Back-stress saturation in a creeping solder joint

STATEMENT

A joint occupies −L/2 ≤ x ≤ L/2, with its cathode end at −L/2 and its anode end at +L/2. Electrons drift towards +x and drive atoms the same way. The stress p is counted positive in compression and measured from the state before the current is applied, so a negative p is a tensile change. No atoms cross either end.

Let G be the stress gradient at which the atom flux vanishes, K the coefficient with which stress diffuses, and 1/τ the rate at which creep relaxes it. With the creep length λ = √(Kτ), the steady stress is

  p(x) = G λ sinh(x/λ) / cosh(L/(2λ)).

The stress at the anode end is

  P = G λ tanh(L/(2λ)),

and the cathode end carries −P. P lies below both Gλ and GL/2. For λ much less than L it tends to Gλ and no longer depends on the length of the joint. The stress then stands still while atoms continue to move from the cathode half to the anode half.

The premises are a uniform temperature, diffusivity and current density, linear elasticity, creep at a rate proportional to p, and strains small enough for the geometry to be held fixed. The abbreviation y = L/(2λ) is used throughout.

PROBLEM 1. The equation for the stress

Atoms of volume Ω diffuse with diffusivity D at temperature T under a force F towards +x. Compression p raises their chemical potential by Ωp. Let e be the volume of atoms inserted per unit volume of joint. It is accommodated partly by elastic compression, p/B, and partly by creep that lets material out sideways, c:

  e = p/B + c,  ∂c/∂t = p/(Bτ).

Here B is the effective modulus of the joint in its surroundings. Show that

  ∂p/∂t = K ∂²p/∂x² − p/τ,  K = D B Ω/(k_B T),

and that the flux vanishes at the gradient G = F/Ω.

Solution. There are 1/Ω atoms per unit volume. By the Nernst–Einstein relation their mobility is D/(k_B T). The total force on an atom is F − Ω ∂p/∂x, so the flux is

  J = (1/Ω) (D/(k_B T)) (F − Ω ∂p/∂x) = (D/(k_B T)) (G − ∂p/∂x),  G = F/Ω.

This is zero when ∂p/∂x = G. Multiplication by Ω gives the volume flux

  ΩJ = (K/B) (G − ∂p/∂x).

Conservation of atoms at small strain reads ∂e/∂t = −Ω ∂J/∂x. Since G is uniform, its derivative drops out:

  ∂e/∂t = (K/B) ∂²p/∂x².

The accommodation rule, differentiated in time, gives

  ∂e/∂t = (1/B) (∂p/∂t + p/τ).

Equating the two expressions and multiplying by B yields the stated equation.

The driving force is absent from this equation. It enters through the ends, where J = 0 requires ∂p/∂x = G.

PROBLEM 2. The steady profile

Show that the steady stress between blocked ends is the profile given in the Statement, and that it becomes the straight line p = Gx when creep is switched off.

Solution. With ∂p/∂t = 0 the equation becomes λ² p″ = p, where primes denote derivatives in x. Its general solution is

  p = A sinh(x/λ) + C cosh(x/λ).

The conditions p′ = G at the two ends are

  A cosh y + C sinh y = Gλ  at x = +L/2,
  A cosh y − C sinh y = Gλ  at x = −L/2.

Subtraction gives C = 0, since sinh y is not zero. Addition gives A = Gλ/cosh y. This is the stated profile, and the two conditions leave no freedom in it.

Switching off creep means τ → ∞, hence λ → ∞ at fixed x and L. Then λ sinh(x/λ) → x and cosh(L/(2λ)) → 1, so p → Gx. The end stress becomes GL/2 and the flux is zero everywhere, because the gradient equals G everywhere.

PROBLEM 3. Two ceilings for the end stress

Show the following.

(a) P < Gλ and P < GL/2.
(b) The ratio of P to its creep-free value GL/2 is tanh(y)/y, which falls steadily as y grows.
(c) The shortfall of P from Gλ is a fraction smaller than 2 exp(−L/λ).
(d) At a distance d from the anode end, with 0 < d ≤ L/2, the stress is below Gλ exp(−d/λ).

Solution. Setting x = L/2 in the profile gives P = Gλ tanh y.

(a) For y > 0, tanh y < 1, which gives P < Gλ. Also tanh y < y, because both sides vanish at y = 0 and the slope of tanh y, which is 1/cosh² y, is below 1 for y > 0. Hence P < Gλy = GL/2.

(b) Division of P by GL/2 = Gλy gives tanh(y)/y. Its derivative is

  (2y − sinh 2y) / (2y² cosh² y),

which is negative because sinh 2y > 2y for y > 0.

(c) The fractional shortfall is 1 − tanh y = 2/(exp(2y) + 1). This is less than 2 exp(−2y) = 2 exp(−L/λ).

(d) Put x = L/2 − d. Then

  p/(Gλ) = sinh(y − d/λ)/cosh y
     = exp(−d/λ) [1 − exp(−2y + 2d/λ)] / [1 + exp(−2y)].

The numerator in brackets is at most 1 and the denominator exceeds 1, so the quotient is below exp(−d/λ).

Consequence for a stress threshold. Suppose damage requires a stress of magnitude p_c at an end. Without creep it is avoided if GL/2 < p_c, which limits the product of driving force and length. With creep the condition Gλ ≤ p_c suffices for every length, since P < Gλ. The creep length has taken the place of half the joint length.

PROBLEM 4. The flux that survives

Show that the steady volume flux is

  ΩJ(x) = (KG/B) [1 − cosh(x/λ)/cosh y],

that its mean over the joint is the fraction 1 − tanh(y)/y of the flux KG/B without back-stress, and that creep in the anode half takes up precisely the volume crossing the midplane.

Solution. Differentiating the steady profile gives

  p′ = G cosh(x/λ)/cosh y.

Insertion into ΩJ = (K/B)(G − p′) gives the stated flux. It is zero at both ends and largest at x = 0, where cosh(x/λ) has its minimum.

The mean of p′ over the joint is the stress difference between the ends divided by L:

  [P − (−P)]/L = 2P/L = G tanh(y)/y.

Subtracting this from G and dividing by G gives the mean flux fraction 1 − tanh(y)/y. The same number tanh(y)/y therefore measures both the surviving end stress and the mean cancellation of the driving force.

For the volume balance, the creep rate per unit volume is p/(Bτ). Steadiness means p/τ = K p″, so integration over the anode half gives

  ∫ p/(Bτ) dx from 0 to L/2 = (K/B) [p′(L/2) − p′(0)]
     = (K/B) [G − p′(0)] = ΩJ(0).

The volume arriving through the midplane equals the volume let out by creep. In the cathode half p is negative, and the same calculation gives an equal loss of volume there. A steady stress thus accompanies continuing transport for every finite λ.

PROBLEM 5. The ceiling holds during the rise

The current is switched on at t = 0 with p = 0 everywhere. Show that the stress at the anode end is

  p(L/2, t) = P − (4G/L) Σ exp(−r_n t)/(k_n² + 1/λ²),  n = 0, 1, 2, …,

with k_n = (2n + 1)π/L and r_n = 1/τ + K k_n², and that it rises from zero to P without overshoot.

Solution. Write p as the steady profile p_s minus a remainder q. Both p and p_s have slope G at the ends, so q has zero slope there. It obeys the equation of Problem 1 and starts as q = p_s, which is odd in x.

The odd functions with zero slope at the ends that suit the equation are sin(k_n x), since cos(k_n L/2) = 0. By the Sturm–Liouville theorem they suffice to expand q. Each decays as exp(−r_n t), as insertion into the equation shows. Hence

  q = Σ a_n sin(k_n x) exp(−r_n t),
  a_n = (2/L) ∫ p_s sin(k_n x) dx from −L/2 to L/2.

To find a_n, let φ = sin(k_n x) and integrate by parts twice:

  ∫ (p_s″ φ − p_s φ″) dx = [p_s′ φ − p_s φ′] between the ends.

The left side is (1/λ² + k_n²) ∫ p_s φ dx, because p_s″ = p_s/λ² and φ″ = −k_n² φ. On the right, φ′ vanishes at the ends, p_s′ = G at both, and φ(±L/2) = ±(−1)^n. The right side is 2G(−1)^n. Therefore

  a_n = 4G(−1)^n / [L (k_n² + 1/λ²)].

At x = L/2 the sine contributes another factor (−1)^n. The signs cancel, which gives the stated series.

The coefficients fall as 1/n² for large n, so the series converges uniformly in x and t, and at t = 0 it equals P. Each term is positive and decreases in time. The sum subtracted from P therefore decreases from P to zero, and the end stress increases from zero to P. It stays below Gλ at every moment.

PROBLEM 6. The rise in a long joint

Let L → ∞ at fixed λ, with the anode end kept in view. Show that the end stress becomes

  p_end(t) = G λ erf(√(t/τ)).

Solution. Since the series equals P at t = 0, the end stress can be written as

  (4G/L) Σ [1 − exp(−K(k_n² + 1/λ²)t)] / (k_n² + 1/λ²),

where r_n = K(k_n² + 1/λ²) has been used. Neighbouring k_n differ by 2π/L. As L grows, the sum times 2π/L becomes an integral over k, and the prefactor 4G/L becomes 2G/π:

  p_end(t) = (2G/π) ∫ [1 − exp(−K(k² + 1/λ²)t)] / (k² + 1/λ²) dk from 0 to ∞.

Differentiation in time removes the denominator. With K/λ² = 1/τ and the Gaussian integral ∫ exp(−Kk²t) dk = ½√(π/(Kt)) from 0 to ∞,

  dp_end/dt = G √(K/(πt)) exp(−t/τ).

Since p_end(0) = 0, integration with the substitution t = τu² gives

  p_end(t) = (2Gλ/√π) ∫ exp(−u²) du from 0 to √(t/τ)
     = G λ erf(√(t/τ)).

For t much less than τ this tends to 2G√(Kt/π), in which τ no longer appears. For t → ∞ it tends to Gλ. A fraction f of the ceiling is reached at the time t_f that solves erf(√(t_f/τ)) = f, so t_f is proportional to τ.

PROBLEM 7. A tin–silver joint at 150 °C

A model joint of the tin–silver kind is held at 150 °C. Its length is 100 µm and its current density j = 10000 A/cm². The force on an atom is F = Z q ρ j, with q the elementary charge. The model uses these assumed parameters:

  effective charge number Z = 20 (assumed)
  resistivity ρ = 2 × 10⁻⁷ Ω m (assumed)
  atomic volume Ω = 0.027 nm³ (assumed)
  diffusivity D = 10⁻¹⁴ m²/s (assumed)
  effective modulus B = 40 GPa (assumed)
  relaxation time τ = 10 s (assumed)

Find the end stress, the time to approach it, the surviving transport, and the effect of slower creep. For an assumed threshold stress p_c = 30 MPa, find the current density at which an end reaches p_c, with and without creep.

Solution. The results below belong to this model and its assumed parameters.

Creep length. The no-flux gradient is

  G = Z q ρ j/Ω = 2.37 MPa/µm.

The stress diffusion coefficient is

  K = D B Ω/(k_B T) = 1.85 × 10⁻¹² m²/s.

Hence λ = √(Kτ) = 4.30 µm. This is less than a tenth of L, and L/λ = 23.3.

End stress. The ceiling is Gλ = 10.2 MPa. By Problem 3(c), P falls short of it by a fraction below 2 exp(−L/λ) = 1.6 × 10⁻¹⁰, so P = 10.2 MPa to the figures shown. The anode end is compressed by this amount and the cathode end carries an equal tensile change. Without creep the end stress would be GL/2 = 119 MPa. Creep leaves the fraction 0.0860 of it.

Lengthening the joint at fixed j can raise P by no more than the small shortfall just found. In this regime P follows G√(Kτ). It is proportional to j, and to the square root of τ.

The end stress P rises along GL/2 in short joints and levels off at Gλ in long ones, staying below both ceilings. The two ceilings cross at L = 2λ = 8.60 µm, where the bend in P lies. Here P is plotted against the joint length L, with j = 10000 A/cm², τ = 10 s and all other parameters of the model joint held fixed.

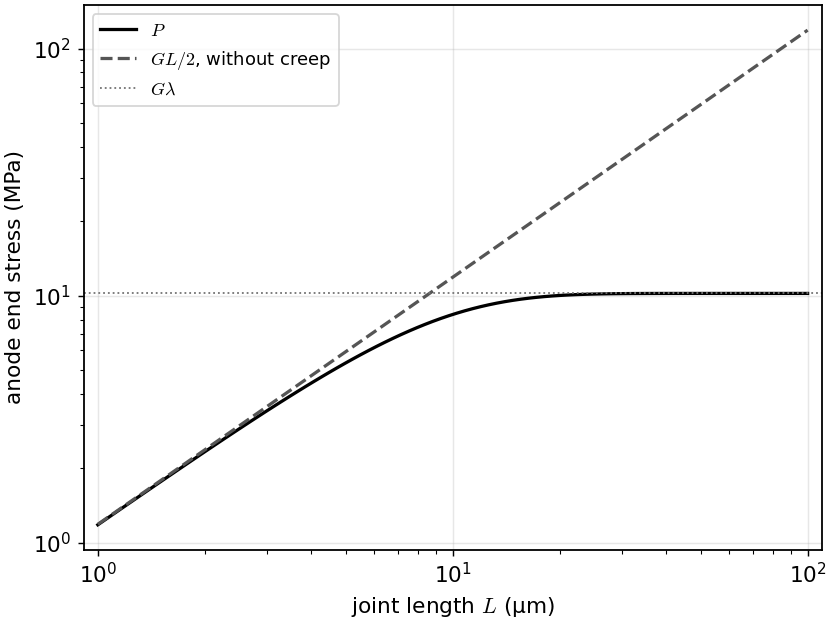

Time. By Problem 6, a fraction 0.9 of the ceiling is reached after 13.5 s. The series of Problem 5, evaluated at this time for the finite joint, gives the fraction 0.900, which confirms the long-joint formula here.

Transport. The volume flux through the midplane is

  ΩJ(0) = (KG/B)(1 − 1/cosh y) = 0.110 nm/s.

The mean flux is the fraction 0.914 of the flux without back-stress. At the anode end, creep lets out volume at the steady rate P/(Bτ) = 2.55 × 10⁻⁵ per second. At this rate a swelling of 1 percent accumulates in 392 s, longer than the rise time found above. If 1 percent is taken as the limit for fixed geometry, the stress approaches its ceiling within the range of the premises.

Slower creep. The following table changes τ and keeps every other parameter. All relaxation times in it are assumed.

  τ (s) | λ (µm) | P (MPa) | P/(GL/2)
  10 | 4.30 | 10.2 | 0.0860
  100 | 13.6 | 32.2 | 0.272
  1000 | 43.0 | 83.9 | 0.707
  10000 | 136 | 114 | 0.957

As τ grows, P leaves the ceiling Gλ and approaches the ceiling GL/2. Half of the creep-free stress is reached when tanh(y)/y = ½, which has the root y = 1.92. The corresponding relaxation time is

  τ = L²/(4y²K) = 369 s.

Threshold. P is proportional to j when temperature and the other parameters are held fixed. With creep at the original τ, an end reaches p_c at

  j p_c/P = 2.94 × 10⁴ A/cm².

Without creep it does so at

  j p_c/(GL/2) = 2530 A/cm².

Fast creep raises the threshold current density by the factor 11.6. This protects against reaching p_c, while the mean flux fraction above shows that it does not stop the loss of material from the cathode half.